# The two-centre Coulomb problem: the expansions of Hylleraas and Jaffé

**Premises and conventions.** One nonrelativistic, spinless electron moves in the field of two fixed point charges $Z_1,Z_2>0$ a distance $R>0$ apart. Atomic units are used: lengths in bohr, energies in hartree. With $r_1,r_2$ the distances from the nuclei,

$$H=-\tfrac12\nabla^2-\frac{Z_1}{r_1}-\frac{Z_2}{r_2},\qquad Z=Z_1+Z_2 .$$

The eigenvalue $E<0$ is the electronic energy, without the nuclear repulsion. We treat σ states, whose angular momentum about the axis is $m=0$. A bound state is a bounded, square-integrable solution of $H\psi=E\psi$. The Laguerre polynomials are normalised by $L_n(0)=1$.

## Problem 1. Separation

Separate $H\psi=E\psi$ in the prolate spheroidal coordinates

$$\xi=\frac{r_1+r_2}{R}\in[1,\infty),\qquad \eta=\frac{r_1-r_2}{R}\in[-1,1].$$

**Solution.** Here $r_1=R(\xi+\eta)/2$ and $r_2=R(\xi-\eta)/2$. On functions independent of the azimuth,

$$\nabla^2=\frac{4}{R^2(\xi^2-\eta^2)}\left[\partial_\xi(\xi^2-1)\partial_\xi+\partial_\eta(1-\eta^2)\partial_\eta\right].$$

Multiply $(H-E)\psi=0$ by $R^2(\xi^2-\eta^2)/2$ and define

$$p=\frac R2\sqrt{-2E},\qquad a=RZ,\qquad b=R(Z_2-Z_1).$$

The Coulomb terms become $-a\xi-b\eta$. The energy term becomes $p^2(\xi^2-\eta^2)=p^2(\xi^2-1)+p^2(1-\eta^2)$. Hence $(\mathcal A+\mathcal B)\psi=0$ with

$$\mathcal A=-\frac{d}{d\xi}(\xi^2-1)\frac{d}{d\xi}+p^2(\xi^2-1)-a\xi ,$$

$$\mathcal B=-\frac{d}{d\eta}(1-\eta^2)\frac{d}{d\eta}+p^2(1-\eta^2)-b\eta .$$

For $\psi=X(\xi)Y(\eta)$ this splits into a radial and an angular equation,

$$\mathcal AX=-\lambda X,\qquad \mathcal BY=\lambda Y. \tag{1}$$

These equations fix our convention for the separation constant $\lambda$. Each of them, with its boundary conditions, imposes one relation between $p$ and $\lambda$.

## Problem 2. The ends of the radial interval

Find the behaviour of $X$ at $\xi=1$ and for $\xi\to\infty$, and select the bound-state solution.

**Solution.** The point $\xi=1$ is a regular singular point with both indices zero. One solution is analytic there, with $X(1)\neq0$. Any independent solution contains $\ln(\xi-1)$ and is unbounded. So the bounded solution is unique up to a factor.

For large $\xi$ insert $X=\xi^\nu e^{q\xi}$:

$$-\frac{(\mathcal A+\lambda)X}{X}=(q^2-p^2)\,\xi^2+\left[2q(\nu+1)+a\right]\xi+O(1).$$

The first term requires $q=\mp p$, and the second then fixes $\nu$. With

$$s=\frac{a}{2p}-1=\frac{Z}{\sqrt{-2E}}-1>-1 \tag{2}$$

the two behaviours are $\xi^se^{-p\xi}$ and $\xi^{-s-2}e^{p\xi}$. A bound state is analytic at $\xi=1$ and has the first behaviour at infinity.

## Problem 3. The Hylleraas recurrence

Put $x=2p(\xi-1)$ and expand

$$X=e^{-x/2}\sum_{n=0}^\infty c_nL_n(x). \tag{3}$$

Show that the $c_n$ of a bound state obey a three-term recurrence.

**Solution.** We have $\xi^2-1=x(x+4p)/4p^2$ and, by (2), $a\xi=(s+1)(x+2p)$. Therefore

$$-(\mathcal A+\lambda)X=\frac{d}{dx}\left[x(x+4p)\frac{dX}{dx}\right]+\left[(s+1)(x+2p)-\frac{x(x+4p)}{4}-\lambda\right]X .$$

For $X=e^{-x/2}f$ the term $x(x+4p)/4$ cancels. The right side becomes $e^{-x/2}\mathcal Df$, where

$$\mathcal Df=(x+4p)\left[xf''+(1-x)f'\right]+xf'+\left[s(x+2p)-\lambda\right]f .$$

The square bracket is Laguerre's operator. Use the identities

$$xL_n''+(1-x)L_n'=-nL_n,\qquad xL_n'=n(L_n-L_{n-1}),$$

$$xL_n=(2n+1)L_n-(n+1)L_{n+1}-nL_{n-1}.$$

The first two give

$$\mathcal DL_n=(s-n)\,xL_n+\left[n+2p(s-2n)-\lambda\right]L_n-nL_{n-1}.$$

The third removes the remaining factor $x$:

$$\mathcal DL_n=h_nL_{n+1}-\beta_nL_n+h_{n-1}L_{n-1}, \tag{4}$$

$$h_n=(n+1)(n-s),\qquad \beta_n=2n^2+2(2p-s)n-s(2p+1)+\lambda . \tag{5}$$

The functions $\varphi_n=e^{-x/2}L_n(x)$ are orthonormal and complete on $0\le x<\infty$, so $c_n=\int_0^\infty\varphi_nX\,dx$. Multiply the radial equation by $\varphi_n$ and integrate by parts twice. The boundary terms vanish: at $x=0$ through the factor $x(x+4p)$, at infinity through the exponential decay. Then (4) gives

$$(n+1)(n-s)\,c_{n+1}-\beta_nc_n+n(n-1-s)\,c_{n-1}=0,\qquad n\ge0. \tag{6}$$

The outer coefficients are $h_n$ and $h_{n-1}$, so the matrix of the recurrence is symmetric. Since $h_{-1}=0$, the equation for $n=0$ has two terms.

## Problem 4. The eigenvalue condition

From here on let $s\notin\{0,1,2,\dots\}$, so that $h_n\neq0$ for all $n\ge0$. Decide which solution of (6) gives a bound state, and write the condition as a continued fraction.

**Solution.** *Large $n$.* Divided by $n^2$, the recurrence tends to $c_{n+1}-2c_n+c_{n-1}=0$, which has a double characteristic root. Try $c_n=n^\theta e^{\kappa\sqrt n}$, for which

$$\frac{c_{n\pm1}}{c_n}=\exp\left[\pm\left(\frac{\kappa}{2\sqrt n}+\frac\theta n\right)-\frac{\kappa}{8n^{3/2}}+O(n^{-2})\right].$$

With $h_n+h_{n-1}=2n(n-s)-s$ and $h_n-h_{n-1}=2n-s$, the left side of (6) divided by $c_n$ is

$$\left(\frac{\kappa^2}{4}-4p\right)n+\kappa\left(\theta+\frac{3}{4}\right)\sqrt n+O(1).$$

Both growing terms vanish for $\kappa=\pm4\sqrt p$ and $\theta=-3/4$. The coefficients of (6) are polynomials in $n$, and $\kappa\neq0$. By the Birkhoff–Adams theorem, the equations with $n\ge1$ then have two solutions with

$$c_n^{\pm}\sim n^{-3/4}e^{\pm4\sqrt{pn}} . \tag{7}$$

The solution $c^-$ is *minimal*: $c_n^-/c_n^+\to0$. It is unique up to a factor.

*Necessity.* Parseval's relation demands $\sum c_n^2<\infty$. This excludes any admixture of $c^+$.

*Sufficiency.* Let $c^-$ also satisfy the equation for $n=0$. For $x\ge0$ one has $|\varphi_n|\le1$. From $L_n'=-\sum_{k<n}L_k$ follow $|\varphi_n'|\le n+\frac12$ and $|\varphi_n''|\le(n+\frac12)^2$. The $c_n^-$ fall faster than any power of $n$, so (3) may be differentiated twice term by term and rearranged. By (4) and (6) its sum solves the radial equation. The sum is bounded by $\sum|c_n^-|$, which excludes both the logarithm and the growing exponential of Problem 2.

*Continued fraction.* Define $\rho_n=h_nc_{n+1}/c_n$. The equations (6) read

$$\rho_0=\beta_0,\qquad \rho_{n-1}=\frac{h_{n-1}^2}{\beta_n-\rho_n}\quad(n\ge1). \tag{8}$$

A nonzero solution of (6) has $c_0\neq0$, because $c_0$ determines all later coefficients. By Pincherle's theorem, the fraction obtained by iterating the second relation converges to the $\rho_0$ of the minimal solution, provided that solution has $c_0\neq0$. The radial eigenvalue condition is therefore

$$\beta_0=\cfrac{h_0^2}{\beta_1-\cfrac{h_1^2}{\beta_2-\cfrac{h_2^2}{\beta_3-\cdots}}} . \tag{9}$$

## Problem 5. The Jaffé recurrence

Put $t=(\xi-1)/(\xi+1)$ and write

$$X=w(\xi)\,u(t),\qquad w=\left(\frac{\xi+1}{2}\right)^{s}e^{-p(\xi-1)},\qquad u=\sum_{n=0}^\infty g_nt^n . \tag{10}$$

Find the recurrence for the $g_n$ and the bound-state condition on $u$.

**Solution.** The needed relations are

$$\xi^2-1=\frac{4t}{(1-t)^2},\qquad \frac{dt}{d\xi}=\frac{(1-t)^2}{2},\qquad \frac1w\frac{dw}{d\xi}=\frac{s(1-t)}{2}-p .$$

Let primes on $u$ denote derivatives with respect to $t$. The expression $-w^{-1}(\mathcal A+\lambda)(wu)$ has three parts.

- Both derivatives act on $u$: this gives $(1-t)^2(tu''+u')$.
- One derivative acts on each factor: this gives $[2st(1-t)-4pt]\,u'$.
- No derivative acts on $u$: the terms in $\xi^2$ and $\xi$ cancel by (2), and $2\xi/(\xi+1)=1+t$ leaves $[s^2t+s(2p+1)-\lambda]\,u$.

Thus

$$(1-t)^2(tu''+u')+\left[2st(1-t)-4pt\right]u'+\left[s^2t+s(2p+1)-\lambda\right]u=0. \tag{11}$$

Applied to $t^n$, the left side yields

$$n^2t^{n-1}-\left[2n^2+2(2p-s)n-s(2p+1)+\lambda\right]t^n+(n-s)^2t^{n+1}.$$

The bracket is the $\beta_n$ of (5). Collecting powers of $t$, with $g_{-1}=0$,

$$\alpha_ng_{n+1}-\beta_ng_n+\gamma_ng_{n-1}=0,\qquad \alpha_n=(n+1)^2,\quad \gamma_n=(n-1-s)^2 . \tag{12}$$

The finite singular points of (11) are $t=0$ and $t=1$. The series therefore converges for $|t|<1$, which covers $1\le\xi<\infty$, and it represents the solution analytic at $\xi=1$. The factor $w$ carries the decaying behaviour found in Problem 2. So $X$ is a bound-state solution if and only if $u$ has a finite limit as $t\to1$.

## Problem 6. Equivalence

(a) Map the solutions of (6) onto those of (12). (b) Show that the two continued fractions coincide. (c) Show the same for the recurrences cut at $n=N$. (d) Relate the two sums.

**Solution.** (a) Put $g_n=k_nc_n$ in (12) and divide by $k_n$. The diagonal terms already agree. The coefficient of $c_{n+1}$ equals $h_n$ if

$$\frac{k_{n+1}}{k_n}=\frac{h_n}{\alpha_n}=\frac{n-s}{n+1}.$$

The coefficient of $c_{n-1}$ is then $\gamma_nk_{n-1}/k_n=n(n-1-s)=h_{n-1}$, as (6) requires. With $k_0=1$,

$$g_n=k_nc_n,\qquad k_n=\frac{(-s)(1-s)\cdots(n-1-s)}{n!}=\frac{\Gamma(n-s)}{\Gamma(-s)\,n!}. \tag{13}$$

No $k_n$ vanishes under the premise on $s$, so the map is invertible.

(b) For large $n$, $k_n\sim n^{-s-1}/\Gamma(-s)$. By (7), the two solutions of (12) behave, up to constant factors, as

$$g_n^\pm\sim n^{-s-7/4}e^{\pm4\sqrt{pn}} .$$

If $g^+$ is present, the coefficients end up with one sign and their sum diverges, so $|u|\to\infty$ as $t\to1$. For $g^-$ the series converges absolutely at $t=1$. Jaffé's condition thus selects the minimal solution too.

Define $\rho_n=\alpha_ng_{n+1}/g_n$. Then (12) reads

$$\rho_0=\beta_0,\qquad \rho_{n-1}=\frac{\alpha_{n-1}\gamma_n}{\beta_n-\rho_n}\quad(n\ge1).$$

The off-diagonal elements enter through their products, and

$$\boxed{\alpha_n\gamma_{n+1}=(n+1)^2(n-s)^2=h_n^2 .} \tag{14}$$

These are the relations (8). **The Hylleraas and Jaffé expansions lead to the same continued fraction (9), term by term.** One set of $\rho_n$ supplies both sets of coefficients:

$$c_{n+1}=\frac{\rho_n}{(n+1)(n-s)}\,c_n,\qquad g_{n+1}=\frac{\rho_n}{(n+1)^2}\,g_n . \tag{15}$$

(c) Set $c_{N+1}=0$, or $g_{N+1}=0$, and keep the equations $n=0,\dots,N$. Each system has a nonzero solution when its tridiagonal determinant vanishes. Choose the overall sign so that the diagonal is $\beta_0,\dots,\beta_N$. Expansion along the last row, with (14), gives for both systems

$$\Delta_N=\beta_N\Delta_{N-1}-h_{N-1}^2\Delta_{N-2},\qquad \Delta_{-1}=1,\quad\Delta_0=\beta_0 . \tag{16}$$

The two determinants are the same polynomial in $\lambda$, $p$ and $s$ for every $N$. This step divides by nothing, so it holds for integer $s$ as well. In terms of (8) the cut means $\rho_N=0$: the fraction (9) ends at $\beta_N$.

(d) When (9) holds, both full sums solve the radial equation and are bounded at $\xi=1$. By Problem 2 they are proportional. Take $c_0=g_0=1$. At $\xi=1$ the sum (10) equals $1$ and the sum (3) equals $\sum c_n$. Hence

$$\frac{e^{-x/2}\sum_nc_nL_n(x)}{\sum_nc_n}=\left(\frac{\xi+1}{2}\right)^se^{-p(\xi-1)}\sum_ng_nt^n . \tag{17}$$

## Problem 7. The lowest σ term and an upper bound

Combine the radial condition with the angular equation to fix the ground-state energy. Show that cutting either expansion gives an upper bound to it.

**Solution.** The ground state has no nodes. By Sturm's oscillation theorem its factors $X$ and $Y$ are the lowest eigenfunctions of $\mathcal A$ and $\mathcal B$. Call the lowest eigenvalues $\tau(p)$ and $\mu(p)$, at fixed $a$ and $b$. Then (1) requires

$$\Phi(p)\equiv\tau(p)+\mu(p)=0,\qquad \lambda=\mu(p).$$

The Hellmann–Feynman theorem, with averages over the normalised $X^2d\xi$ and $Y^2d\eta$, gives

$$\frac{d\Phi}{dp}=2p\left[\langle\xi^2-1\rangle+\langle1-\eta^2\rangle\right]>0 .$$

So the root $p_*$ is unique.

*Radial matrix.* By (4), the operator $\mathcal A$ has in the basis $\varphi_n$ the symmetric tridiagonal matrix

$$T_{nn}=2n^2+2(2p-s)n-s(2p+1),\qquad T_{n,n+1}=-h_n . \tag{18}$$

Let $\tau_N$ be the lowest eigenvalue of its block $n\le N$. The determinant of that block plus $\lambda$ times the unit matrix is $\Delta_N$. Hence all zeros of $\Delta_N$ in $\lambda$ are real, and the largest is $-\tau_N$.

*Angular matrix.* Use the orthonormal Legendre functions $y_l=\sqrt{l+\frac12}\,P_l(\eta)$. The derivative part of $\mathcal B$ has the eigenvalues $l(l+1)$ on them, and

$$\eta\,y_l=d_{l+1}y_{l+1}+d_ly_{l-1},\qquad d_l=\frac{l}{\sqrt{4l^2-1}}\quad(l\ge1),\qquad d_0=0 .$$

Applying this relation twice gives $\eta^2y_l$. The matrix of $\mathcal B$ is symmetric, with the nonzero elements

$$M_{ll}=l(l+1)+p^2(1-d_l^2-d_{l+1}^2),$$

$$M_{l,l+1}=-b\,d_{l+1},\qquad M_{l,l+2}=-p^2d_{l+1}d_{l+2}. \tag{19}$$

Let $\mu_N$ be the lowest eigenvalue of its block $l\le N$. The cut problem is

$$\tau_N(p_N)+\mu_N(p_N)=0,\qquad E_N=-\frac{2p_N^2}{R^2}. \tag{20}$$

*Bound.* Both blocks are projections onto orthonormal sets. The Rayleigh–Ritz principle gives $\tau_N\ge\tau$ and $\mu_N\ge\mu$ at every $p$. So $\Phi(p_N)\le0=\Phi(p_*)$. Since $\Phi$ increases, $p_N\le p_*$, and

$$E_N\ge E .$$

Jaffé's cut recurrence came from matching powers of $t$, with no variational step. By (16) it has the same largest zero $-\tau_N$, so it gives the same $E_N$ and inherits the bound.

## Problem 8. The lowest σ term of BeH⁴⁺

The ion consists of a proton, $Z_1=1$, a beryllium nucleus, $Z_2=4$, and one electron. (a) Show that the premise on $s$ holds at every $R>0$. (b) Compute the term at $R=$ 0.5, 1, 2 and 4 bohr. (c) Compare the two expansions at $R=$ 1 bohr.

**Solution.** (a) Write the Hamiltonian as a weighted mean,

$$H=\frac{Z_1}{Z}\left(-\tfrac12\nabla^2-\frac Z{r_1}\right)+\frac{Z_2}{Z}\left(-\tfrac12\nabla^2-\frac Z{r_2}\right).$$

Each bracket is bounded below by $-Z^2/2$ and reaches that value on the $1s$ function of its own centre. For $R>0$ these two functions differ, so $E>-Z^2/2$.

Next take the $1s$ function of charge $Z_2$ on the beryllium nucleus as a trial function. It gives $E\le-Z_2^2/2-Z_1\langle1/r_1\rangle<-Z_2^2/2$. With $Z=5$ and (2),

$$-\frac{Z^2}{2}<E<-\frac{Z_2^2}{2},\qquad 0<s<\frac14 .$$

Thus $s$ is not an integer, and Problems 4 to 7 apply along the whole term.

(b) Here $a=5R$, $b=3R$ and $s=5R/(2p)-1$. Build (18) and (19) with $N=$ 20 and solve (20) for $p$ by the secant method. Adding the nuclear repulsion gives $U=E_N+4/R$.

| $R$ (bohr) | $p$ | $s$ | $\lambda$ | $E_N$ (hartree) | $U$ (hartree) |
|---|---|---|---|---|---|
| 0.5 | 1.116218 | 0.119853 | 0.389802 | -9.967537 | -1.967537 |
| 1 | 2.122411 | 0.177906 | 0.936243 | -9.009254 | -5.009254 |
| 2 | 4.123249 | 0.212636 | 1.968648 | -8.500592 | -6.500592 |
| 4 | 8.124056 | 0.230912 | 3.984369 | -8.250035 | -7.250035 |

All four values of $s$ lie in the interval found in (a). From row to row $U$ falls, and it stays above −8 hartree, the energy of Be³⁺($1s$) and a proton at infinite separation.

The plot below shows the electronic energy $E_N$, common to both expansions, against $R$ for $Z_1=1$, $Z_2=4$ and $N=$ 20, together with the trial-function bound $-Z_2^2/2-Z_1\langle1/r_1\rangle$ of (a). The term rises with $R$ and stays between $-Z^2/2$ and $-Z_2^2/2$, so that $0<s<\frac14$ throughout. The trial bound lies visibly above it at small $R$ and nearly meets it beyond about 1 bohr.

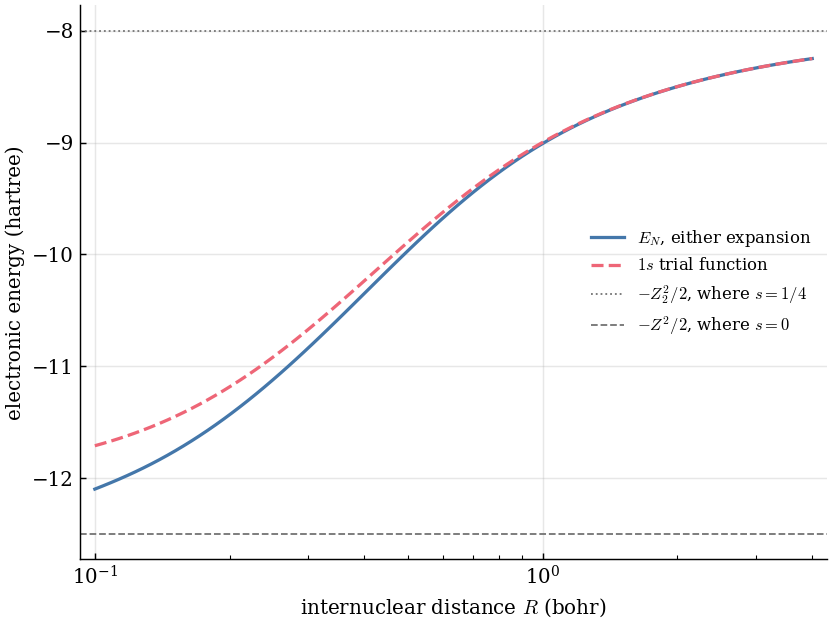

(c) Take $p$ and $s$ from the second row, and $\lambda=\mu_N$ from the angular matrix. The left side of (9), from (5), is 0.00315807. The right side, from (8) run downwards from $\rho_N=0$, is 0.00315807. By (14) this one evaluation serves both expansions.

The same $\rho_n$ give the coefficients through (15), and (13) gives $k_n$. The last column is the excess of the lowest radial eigenvalue at this $p$ when either expansion is cut at $N=n$.

| $n$ | $c_n$ (Hylleraas) | $g_n$ (Jaffé) | $k_n=g_n/c_n$ | $\tau_n-\tau_N$ |
|---|---|---|---|---|
| 0 | 1 | 1 | 1 | 0.0032 |
| 1 | −0.01775 | 0.003158 | −0.1779 | 3.6 × 10⁻⁵ |
| 2 | −0.001240 | 9.071 × 10⁻⁵ | −0.07313 | 1.1 × 10⁻⁶ |
| 3 | −1.683 × 10⁻⁴ | 7.476 × 10⁻⁶ | −0.04442 | 5.7 × 10⁻⁸ |
| 4 | −3.159 × 10⁻⁵ | 9.900 × 10⁻⁷ | −0.03134 | 4.1 × 10⁻⁹ |

The excess is positive and decreasing, as the Rayleigh–Ritz principle requires for nested blocks. For $0<s<1$, (13) gives $-1<k_n<0$ at all $n\ge1$. Along the whole term, each Jaffé coefficient after the first is therefore smaller in magnitude than its Hylleraas partner and opposite in sign, although both expansions give the same energy at every cut.

Finally evaluate (17) at $\xi=$ 2, with the terms up to $n=$ 10. The normalising sum is $\sum c_n=$ 0.980798. The Laguerre side is 0.128836 and the Jaffé side is 0.128836. The two series represent one radial function, that of the lowest σ state of BeH⁴⁺, whose electronic energy at $R=$ 1 bohr is -9.009254 hartree.